\section*{Effective Hamiltonian of the Asakura--Oosawa mixture in two dimensions}

A mixture of hard discs and ideal depletant discs can be mapped onto a one-component system of the hard discs. On this page we derive the effective Hamiltonian of that system, find the size ratio up to which it ends at pair terms, and determine which of its terms affect phase coexistence.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The system is classical and in equilibrium at temperature $T$, with $\beta=1/k_BT$. It occupies a periodic rectangle of area $A$. Distances are measured to the nearest periodic image.
\item There are $N$ colloids, hard discs of radius $R$ with centres $\mathbf R_i$. Their energy $H_{cc}$ is infinite if any two centres are closer than $2R$, and zero otherwise. A configuration with $H_{cc}=0$ is called allowed. The number density is $\rho=N/A$ and the area fraction is $\eta_c=\pi R^2\rho$.
\item The depletant particles are discs of radius $qR$, where $q>0$ is the size ratio. They do not interact with one another, but a depletant centre cannot come closer to a colloid centre than
\begin{equation}
a=R(1+q).
\end{equation}
The disc of radius $a$ around a colloid centre is its exclusion disc. Both sides of the box are longer than $4a$, so an exclusion disc overlaps neither its own images nor more than one image of another.
\item The depletant is exchanged with a reservoir at chemical potential $\mu_p$. Its fugacity is $z_p=e^{\beta\mu_p}/\Lambda_p^2$, an inverse area. Here $\Lambda_p$ and $\Lambda_c$ are the thermal wavelengths of depletant and colloid.
\end{enumerate}

\subsection*{Step 1: tracing out the depletant}

Let $\theta_i(\mathbf x)$ equal $1$ if $|\mathbf x-\mathbf R_i|<a$ and $0$ otherwise. The Boltzmann factor of one depletant particle at $\mathbf x$ is then $\prod_i[1-\theta_i(\mathbf x)]$. Its integral is the free area, the area open to a depletant centre:
\begin{equation}
A_{\mathrm{free}}(\mathbf R^N)=\int_A d^2x\,\prod_{i=1}^N\bigl[1-\theta_i(\mathbf x)\bigr].
\label{eq:free}
\end{equation}
Because the depletant particles do not interact, the configurational integral over $M$ of them factorises into $A_{\mathrm{free}}^M$. The partition function at fixed $N$, $A$, $T$ and $z_p$ is therefore
\begin{equation}
\Xi=\frac{1}{N!\,\Lambda_c^{2N}}\int d^{2N}R\;e^{-\beta H_{cc}}\sum_{M=0}^{\infty}\frac{(z_pA_{\mathrm{free}})^M}{M!}.
\label{eq:xi}
\end{equation}
The sum is the exponential series, so
\begin{equation}
\Xi=\frac{1}{N!\,\Lambda_c^{2N}}\int d^{2N}R\;e^{-\beta H_{\mathrm{eff}}},
\qquad H_{\mathrm{eff}}=H_{cc}+\Omega,
\label{eq:heffdef}
\end{equation}
with
\begin{equation}
\beta\Omega=-z_pA_{\mathrm{free}}(\mathbf R^N).
\label{eq:omega}
\end{equation}
Thus $\Omega$ is the grand potential of the depletant in the field of fixed colloids. Equation~\eqref{eq:heffdef} is the canonical partition function of a one-component system, and any function of the colloid positions has the same average in that system as in the mixture.

The terms of the sum in \eqref{eq:xi} also show that, for fixed colloids, $M$ has a Poisson distribution with mean $z_pA_{\mathrm{free}}$. Without colloids $A_{\mathrm{free}}=A$. The reservoir therefore has number density $z_p$ and pressure $-\Omega/A=z_pk_BT$, a force per length. We define its area fraction as $\eta_p^r=\pi q^2R^2z_p$.

\subsection*{Step 2: the inclusion--exclusion series}

Multiplying out the product in \eqref{eq:free} gives
\begin{equation}
\prod_i(1-\theta_i)=1-\sum_i\theta_i+\sum_{i<j}\theta_i\theta_j-\sum_{i<j<k}\theta_i\theta_j\theta_k+\dots
\label{eq:product}
\end{equation}
A product of several $\theta_i$ equals $1$ on the intersection of the corresponding exclusion discs and $0$ elsewhere. We write $A_{ij}$, $A_{ijk}$, \dots\ for the areas of these intersections. Each single $\theta_i$ integrates to $\pi a^2$, so
\begin{equation}
\beta\Omega=-z_pA+z_pN\pi a^2-z_p\sum_{i<j}A_{ij}+z_p\sum_{i<j<k}A_{ijk}-\dots
\label{eq:series}
\end{equation}
The series is finite, ending at the $N$-body term at the latest, and it holds for every $q$. Each term is linear in $z_p$. The first two do not depend on the colloid positions and are called the volume terms, the volume here being an area.

\subsection*{Step 3: when the series ends at pairs}

Suppose that in an allowed configuration a point $\mathbf x$ lies in three exclusion discs. Let $\mathbf u_1,\mathbf u_2,\mathbf u_3$ be the vectors from $\mathbf x$ to the three centres, so that $|\mathbf u_i|<a$. Expanding the squares on both sides verifies the identity
\begin{equation}
\sum_{i<j}|\mathbf u_i-\mathbf u_j|^2=3\sum_{i=1}^3|\mathbf u_i|^2-|\mathbf u_1+\mathbf u_2+\mathbf u_3|^2 .
\end{equation}
The hard cores make the left side at least $3(2R)^2=12R^2$. The right side is less than $9a^2$. A triple overlap therefore requires $9a^2>12R^2$, that is $1+q>2/\sqrt3$. It follows that no point lies in three exclusion discs if
\begin{equation}
q\le q^*=\frac{2}{\sqrt3}-1\approx 0.1547.
\label{eq:qstar}
\end{equation}
An intersection of four or more discs is contained in an intersection of three. Under condition \eqref{eq:qstar}, all terms of \eqref{eq:series} beyond the pair term thus vanish in every allowed configuration. The remaining configurations have zero weight in \eqref{eq:heffdef}.

To see that the bound cannot be raised, let $n(\mathbf x)=\sum_i\theta_i(\mathbf x)$ count the exclusion discs covering $\mathbf x$. The first three terms on the right of \eqref{eq:product} add up to
\begin{equation}
1-n+\frac{n(n-1)}{2}=\frac{(n-1)(n-2)}{2}.
\end{equation}
This equals the full product for $n=0,1,2$. For $n\ge3$ it is positive, whereas the product is zero. Consequently
\begin{equation}
A_{\mathrm{free}}=A-N\pi a^2+\sum_{i<j}A_{ij}-\int_{n\ge3}d^2x\,\frac{(n-1)(n-2)}{2}.
\label{eq:remainder}
\end{equation}
Three mutually touching colloids form an equilateral triangle of side $2R$, whose centroid lies at distance $2R/\sqrt3$ from each centre. For $q>q^*$ this distance is less than $a$, so a neighbourhood of the centroid has $n\ge3$ and the integral in \eqref{eq:remainder} is positive. In such a configuration, stopping at pairs overestimates the free area and underestimates $\Omega$.

\subsection*{Step 4: the pair term}

Two exclusion discs with centres a distance $s<2a$ apart overlap in a lens. Their common chord lies at distance $s/2$ from each centre and cuts the lens into two equal circular segments. At distance $x$ from its centre, a disc has width $2\sqrt{a^2-x^2}$. Integrating this width with the substitution $x=a\cos\vartheta$ gives
\begin{equation}
A_{\mathrm{lens}}(s)=4\int_{s/2}^{a}\sqrt{a^2-x^2}\,dx
=2a^2\left[\arccos\frac{s}{2a}-\frac{s}{2a}\sqrt{1-\frac{s^2}{4a^2}}\,\right].
\label{eq:lens}
\end{equation}
For $s\ge2a$ we set $A_{\mathrm{lens}}=0$. With $s_{ij}=|\mathbf R_i-\mathbf R_j|$ we have $A_{ij}=A_{\mathrm{lens}}(s_{ij})$, and the pair term of \eqref{eq:series} is a sum of Asakura--Oosawa potentials
\begin{equation}
\phi(s)=-z_pk_BT\,A_{\mathrm{lens}}(s),\qquad s\ge2R.
\label{eq:phi}
\end{equation}
Differentiating the integral in \eqref{eq:lens} through its lower limit gives the force
\begin{equation}
-\frac{d\phi}{ds}=-z_pk_BT\sqrt{4a^2-s^2},\qquad 2R<s<2a.
\end{equation}
The force is attractive, and its magnitude is the reservoir pressure times the length of the common chord. The potential is therefore deepest at contact. Putting $s=2R$ and $z_p=\eta_p^r/(\pi q^2R^2)$ gives
\begin{equation}
\beta\phi(2R)=-\frac{2\eta_p^r}{\pi q^2}\left[(1+q)^2\arccos\frac{1}{1+q}-\sqrt{q(2+q)}\,\right].
\label{eq:contact}
\end{equation}

\subsection*{Step 5: the effective Hamiltonian}

Since $N\pi a^2=A\eta_c(1+q)^2$, equations \eqref{eq:heffdef}, \eqref{eq:series} and \eqref{eq:phi} combine to
\begin{equation}
H_{\mathrm{eff}}=-z_pk_BT\,A\bigl[1-\eta_c(1+q)^2\bigr]+H_{cc}+\sum_{i<j}\phi(s_{ij}).
\label{eq:result}
\end{equation}
No nonzero term has been dropped. Under premises 1--4 and for $q\le q^*$, equation \eqref{eq:result} is exact at every fugacity and in every allowed configuration, whatever the colloid density.

\subsection*{Step 6: the volume terms and coexistence}

We call the system with Hamiltonian $H_{cc}+\sum_{i<j}\phi(s_{ij})$ the pair system. The volume terms come out of the integral in \eqref{eq:heffdef} as a constant factor. They cancel from averages over colloid positions, so the mixture and the pair system have the same colloid correlations at equal $N$, $A$, $T$ and $z_p$.

In the thermodynamic limit, let $f=-(k_BT/A)\ln\Xi$, and let $f_{\mathrm{pair}}$ be the Helmholtz free energy per area of the pair system. The constant factor gives
\begin{equation}
f(\rho,z_p)=f_{\mathrm{pair}}(\rho,z_p)-z_pk_BT+z_pk_BT\,\pi a^2\rho .
\end{equation}
The colloid chemical potential is $\mu_c=\partial f/\partial\rho$ at fixed $T$ and $z_p$. The pressure of the mixture is $P=-\partial(Af)/\partial A$ at fixed $N$, $T$ and $z_p$, which equals $\rho\mu_c-f$. The term linear in $\rho$ cancels from $P$, leaving
\begin{equation}
\mu_c=\mu_{\mathrm{pair}}+z_pk_BT\,\pi a^2,\qquad P=P_{\mathrm{pair}}+z_pk_BT.
\label{eq:shifts}
\end{equation}
Two coexisting phases I and II share $T$ and $z_p$, and their densities satisfy
\begin{equation}
\mu_c(\rho_{\mathrm I},z_p)=\mu_c(\rho_{\mathrm{II}},z_p),\qquad
P(\rho_{\mathrm I},z_p)=P(\rho_{\mathrm{II}},z_p).
\end{equation}
The shifts in \eqref{eq:shifts} are independent of $\rho$, so they cancel from both conditions. At each $z_p$, the mixture and the pair system therefore have the same coexisting colloid densities.

The volume terms do enter the depletant content. Averaging the Poisson mean of Step 1 over colloid positions gives the depletant density in the mixture,
\begin{equation}
\rho_p=\frac{z_p\langle A_{\mathrm{free}}\rangle}{A}
=z_p\left[1-\eta_c(1+q)^2+\frac1A\Bigl\langle\sum_{i<j}A_{\mathrm{lens}}(s_{ij})\Bigr\rangle\right].
\label{eq:rhop}
\end{equation}
This relation converts the reservoir density $z_p$ into the depletant density of each phase.

\subsection*{Numerical illustration}

Take a model system with the assumed values $q=0.1$, which is below $q^*$, and $\eta_p^r=0.3$. Then $z_pR^2=9.55$, and \eqref{eq:contact} gives a contact energy of $-1.18\,k_BT$. By \eqref{eq:shifts}, the volume terms raise the colloid chemical potential by $36.3\,k_BT$ and the pressure by $9.55\,k_BT/R^2$.

Hold the colloids on a triangular lattice that fits the box, with an assumed spacing $d=2.04\,R$. The area per colloid is $A/N=\sqrt3\,d^2/2$, so $\eta_c=0.872$. Nearest neighbours have $d<2a$ and second neighbours have $\sqrt3\,d>2a$. Each colloid thus shares a lens with six others, which makes three lenses per colloid, each of area $A_{\mathrm{lens}}(d)=0.0885\,R^2$. The volume terms contribute $1-\eta_c(1+q)^2=-0.05474$ to $A_{\mathrm{free}}/A$, a negative number because they subtract each lens twice. The pair terms restore $0.07368$, giving
\begin{equation}
A_{\mathrm{free}}/A=0.01894.
\end{equation}

We can check this without the series. A point is free if it is at least $a$ from its nearest colloid centre, and the points nearest to a given centre form a regular hexagon with inradius $d/2$. At angle $\vartheta$ from the normal to an edge, that edge lies at distance $d/(2\cos\vartheta)$. Here $d/2<a<d/\sqrt3$, so each of the twelve right triangles that make up the hexagon has a free corner between $\vartheta_0=\arccos(d/2a)$ and $\pi/6$. In polar coordinates,
\begin{equation}
\frac{A_{\mathrm{free}}}{N}=6\int_{\vartheta_0}^{\pi/6}\left(\frac{d^2}{4\cos^2\vartheta}-a^2\right)d\vartheta
=\frac{\sqrt3}{2}d^2-\pi a^2+3A_{\mathrm{lens}}(d).
\end{equation}
Numerical quadrature of the integral gives $0.0683\,R^2$, or $A_{\mathrm{free}}/A=0.01894$, in agreement with the series.

The effective energy \eqref{eq:result} of this configuration is $1.884\,k_BT$ per colloid from the volume terms and $-2.536\,k_BT$ per colloid from the pair terms, in total $-0.652\,k_BT$. By \eqref{eq:omega} and the Poisson mean of Step 1, the lattice holds on average $0.652$ depletant particles per colloid.

Step 3 set the limit $q^*$ of the pair description, and the figure shows it at work: $A_{\mathrm{free}}/A$ is plotted against $q$ for the same lattice compressed to contact, $d=2R$. Up to $q^*\approx 0.1547$ the series stopped at pairs coincides with the exact free area of the hexagon's corners, which shrink to nothing at $q^*$. Beyond it the exact free area stays zero, while the truncated series rises again and overestimates it by the integral in \eqref{eq:remainder}.

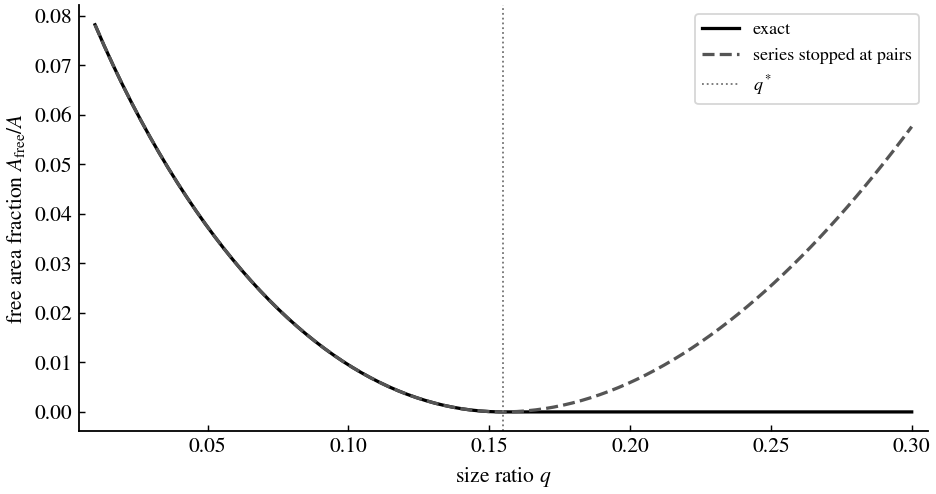

